\section*{Facet survival and V-groove closure: scaling and limits}

\textbf{Student:} A slow facet survives in a concave corner. So the facets should spread over the trench floor whenever their normal rate $R_c$ is below the floor's normal rate $R_f$.

\textbf{Lecturer:} That comparison lacks the angle. Take a long trench in cross-section, with $x$ pointing from the left wall into the trench and $y$ pointing up. The floor starts at $y=0$ with width $w$. The walls are vertical, tall and fully passivated, so their lateral rate is zero. A facet plane inclined by $\phi$ to the floor, with $0<\phi<\pi/2$, starts from each floor corner. All rates are constant, no other orientations enter, and a point is void once every front has passed it. The left facet and the floor then lie on
\begin{equation}
x\sin\phi+y\cos\phi=-R_c t,\qquad y=-R_f t .
\end{equation}
Eliminating $y$ gives the position of their common edge:
\begin{equation}
x_e=\frac{R_f\cos\phi-R_c}{\sin\phi}\,t .
\end{equation}
The facet grows if $R_c<R_f\cos\phi$. The right facet is the mirror image, so the floor closes when $2x_e=w$:
\begin{equation}
t_c=\frac{w\sin\phi}{2\,(R_f\cos\phi-R_c)} .
\end{equation}

\textbf{Student:} And a facet with $R_f\cos\phi<R_c<R_f$? It is slower than the floor, yet you let it die?

\textbf{Lecturer:} Measured vertically, it moves at $R_c/\cos\phi$, which exceeds $R_f$. Suppose such a facet is already present with horizontal extent $b$. Its edge retreats to the wall after
\begin{equation}
t_d=\frac{b\sin\phi}{R_c-R_f\cos\phi} .
\end{equation}
Now take silicon with a (001) floor, which belongs to the (100) family, and a (101) facet, which belongs to the (110) family. The trench runs along [010]. The scalar product of the plane normals gives $\cos\phi=1/\sqrt2$, an angle of 45 degrees. Assume a floor rate of 50 nm/s for the model. The threshold is then 35.4 nm/s. A facet with an assumed rate of 40 nm/s and an assumed initial extent of 200 nm disappears in 30.4 s, although it etches more slowly than the floor.

\subsection*{Dimensional analysis}

\textbf{Student:} There are four parameters in $t_c$. Must I scan all four?

\textbf{Lecturer:} No. The five quantities $t_c,w,R_f,R_c,\phi$ contain two dimensions, length and time, so three groups remain. With $r=R_c/R_f$,
\begin{equation}
\tau\equiv\frac{R_f t_c}{w}=\frac{\sin\phi}{2(\cos\phi-r)} .
\end{equation}
Since $R_ft_c$ is the depth added before closure, $\tau$ is also the added depth divided by the width. At fixed rates and angle, $t_c$ is proportional to $w$ for narrow and wide trenches alike.

At fixed angle, one combination controls the rates:
\begin{equation}
\rho=\frac{R_c}{R_f\cos\phi},\qquad
\tau=\frac{\tan\phi}{2(1-\rho)} .
\end{equation}

\subsection*{Slow and fast facets}

\textbf{Student:} If the facet hardly etches, I would drop $R_c$ altogether.

\textbf{Lecturer:} Then you lose the first correction. For small $\rho$, the geometric series gives
\begin{equation}
\tau=\frac{\tan\phi}{2}\left(1+\rho+O(\rho^2)\right).
\end{equation}
The same expansion describes large $R_f$ at fixed $R_c$. The two-term estimate is the full result multiplied by $(1+\rho)(1-\rho)=1-\rho^2$, so its relative shortfall is $\rho^2$. For an assumed facet rate of 10 nm/s, $\rho$ is 0.283 and the shortfall is 8 \%.

At the other end, write $R_0=R_c/\cos\phi$ and lower $R_f$ towards $R_0$. The added depth at closure is
\begin{equation}
R_ft_c=\frac{w\tan\phi}{2}\left(\frac{R_0}{R_f-R_0}+1\right).
\end{equation}
The first term diverges, and the $1$ is its leading correction. At fixed $R_f$, raising $R_c$ towards $R_f\cos\phi$ makes $\tau$ diverge as $1/(1-\rho)$, with no further term.

\textbf{Student:} Where does one regime hand over to the other?

\textbf{Lecturer:} Use the logarithmic sensitivities:
\begin{equation}
\frac{\partial\ln t_c}{\partial\ln R_c}=\frac{\rho}{1-\rho},\qquad
\frac{\partial\ln t_c}{\partial\ln R_f}=-\frac{1}{1-\rho}.
\end{equation}
The first equals one at $\rho=1/2$, which I take as the crossover. There $t_c$ is twice its value for a facet that does not etch. In our model this happens at a facet rate of 17.7 nm/s. For an assumed width of 2000 nm, four assumed facet rates give:

\begin{center}
\begin{tabular}{cccc}
$R_c$ (nm/s) & $\rho$ & $t_c$ (s) & added depth (nm)\\
\hline
10 & 0.283 & 27.9 & 1390\\
20 & 0.566 & 46.0 & 2300\\
30 & 0.849 & 132 & 6600\\
34 & 0.962 & 522 & 2.61 × 10⁴
\end{tabular}
\end{center}

These times and depths belong to the model, because its rates and width are assumed.

\subsection*{Shallow and steep facets}

\textbf{Student:} Your formula says that nearly flat facets close the floor at once. That looks backwards.

\textbf{Lecturer:} A small vertical lag $\Delta$ between facet and floor moves their edge sideways by $\Delta/\tan\phi$, which is large for small $\phi$. Expand at fixed $r<1$, with $\phi$ in radians:
\begin{equation}
\tau=\frac{\phi}{2(1-r)}\left[1+\frac{2+r}{6(1-r)}\phi^2+O(\phi^4)\right].
\end{equation}
Steep facets meet a limit at $\phi_*=\arccos r$. For $0<r<1$, put $\phi=\phi_*-\varepsilon$ with small positive $\varepsilon$. Then
\begin{equation}
\sin\phi=\sin\phi_*-r\varepsilon+O(\varepsilon^2),\qquad
\cos\phi-r=\varepsilon\sin\phi_*-\frac{r\varepsilon^2}{2}+O(\varepsilon^3),
\end{equation}
and division gives
\begin{equation}
\tau=\frac{1}{2\varepsilon}-\frac{\cot\phi_*}{4}+O(\varepsilon).
\end{equation}
As the angular crossover, take the point where $R_f\cos\phi-R_c$ has fallen to half its value at $\phi\to0$:
\begin{equation}
\cos\phi_h=\frac{1+r}{2}.
\end{equation}
For the facet rate of 10 nm/s, $\phi_h$ is 53.1 degrees and $\phi_*$ is 78.5 degrees. The silicon facet lies on the shallow side of the crossover. Its full $\tau$ is 0.697. The two-term shallow expansion gives 0.630, and the two-term steep expansion gives 0.805, so the full value lies between them.

How far can each expansion be trusted as the facet steepens? The plot shows the full $\tau$ and both two-term expansions against $\phi$, with $R_f$ held at 50 nm/s and $R_c$ at 10 nm/s. The shallow expansion follows the full result at small angles and then falls below it, while the steep one starts too high and closes in on it beyond $\phi_h$.

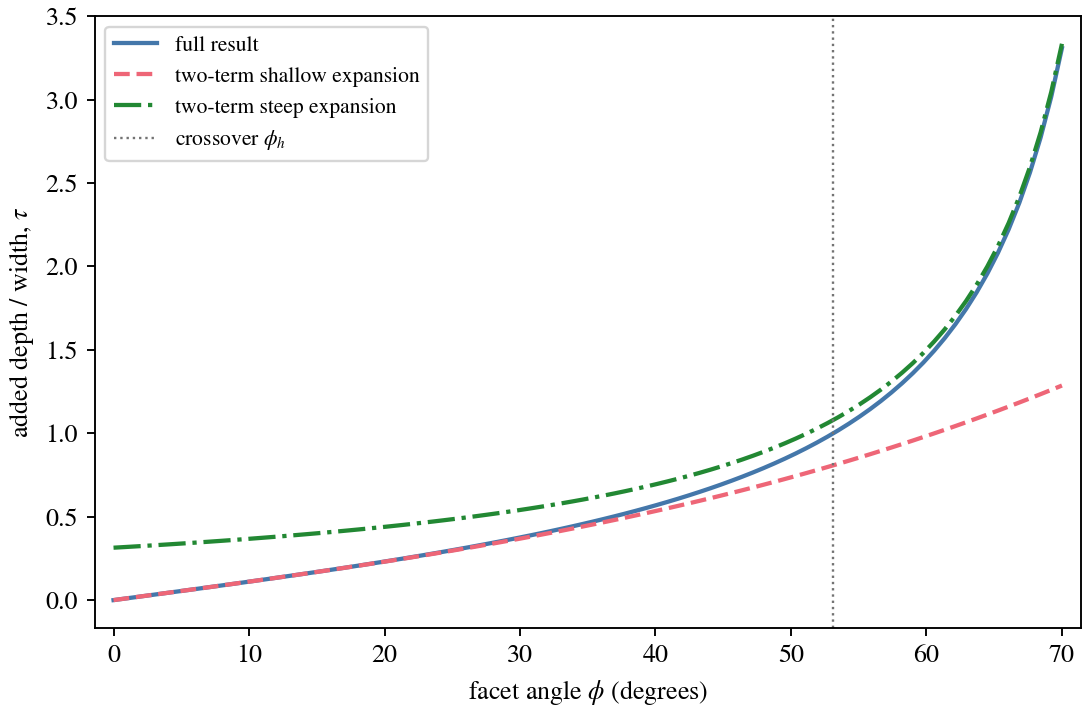

\subsection*{Fixed etch time}

\textbf{Student:} On a wafer I fix the time $T$ and have many widths. What then?

\textbf{Lecturer:} Solve $t_c=T$ for the width:
\begin{equation}
w_*=\frac{2T(R_f\cos\phi-R_c)}{\sin\phi}.
\end{equation}
A wider trench keeps a flat floor of width $w-w_*$, a fraction $1-w_*/w$ of the original. A narrower one ends in a V whose apex follows from the facet equation at $x=w/2$. The added depth is therefore
\begin{equation}
D=\begin{cases}
R_fT, & w\ge w_*,\\[2pt]
\dfrac{R_cT}{\cos\phi}+\dfrac{w}{2}\tan\phi, & w<w_* .
\end{cases}
\end{equation}
In the narrow limit the first term of the V depth remains, and the second is its leading correction. The two are equal at $w_1=2R_cT/\sin\phi$. This width lies below $w_*$ if $\rho<1/2$, the same condition as before.

For an assumed time of 25 s and the facet rate of 10 nm/s, $w_1$ is 707 nm and $w_*$ is 1790 nm. A trench with an assumed width of 1000 nm gains 854 nm of depth, while one of 2000 nm gains 1250 nm and keeps 207 nm of flat floor.

\subsection*{Imperfect passivation}

\textbf{Student:} All this rests on a perfect wall. If the passivation leaks, surely the closure time changes.

\textbf{Lecturer:} Let the wall recede at $R_w$. The edge between facet and floor contains no $R_w$, so $t_c$ stays as it was. The facet's horizontal extent becomes
\begin{equation}
x_e+R_wt=\frac{R_f\cos\phi+R_w\sin\phi-R_c}{\sin\phi}\,t .
\end{equation}
A facet can now grow if $R_c<R_f\cos\phi+R_w\sin\phi$, but closure still requires $R_c<R_f\cos\phi$. Between these two bounds the facet grows while the floor widens. The width of that interval, $R_w\sin\phi$, vanishes linearly as the passivation becomes complete.

\textbf{Student:} So facet growth and floor closure share one threshold when the wall is passivated, and they separate when the wall etches.

\textbf{Lecturer:} Yes. The extra facet length then comes from the receding wall, and the floor loses nothing to it.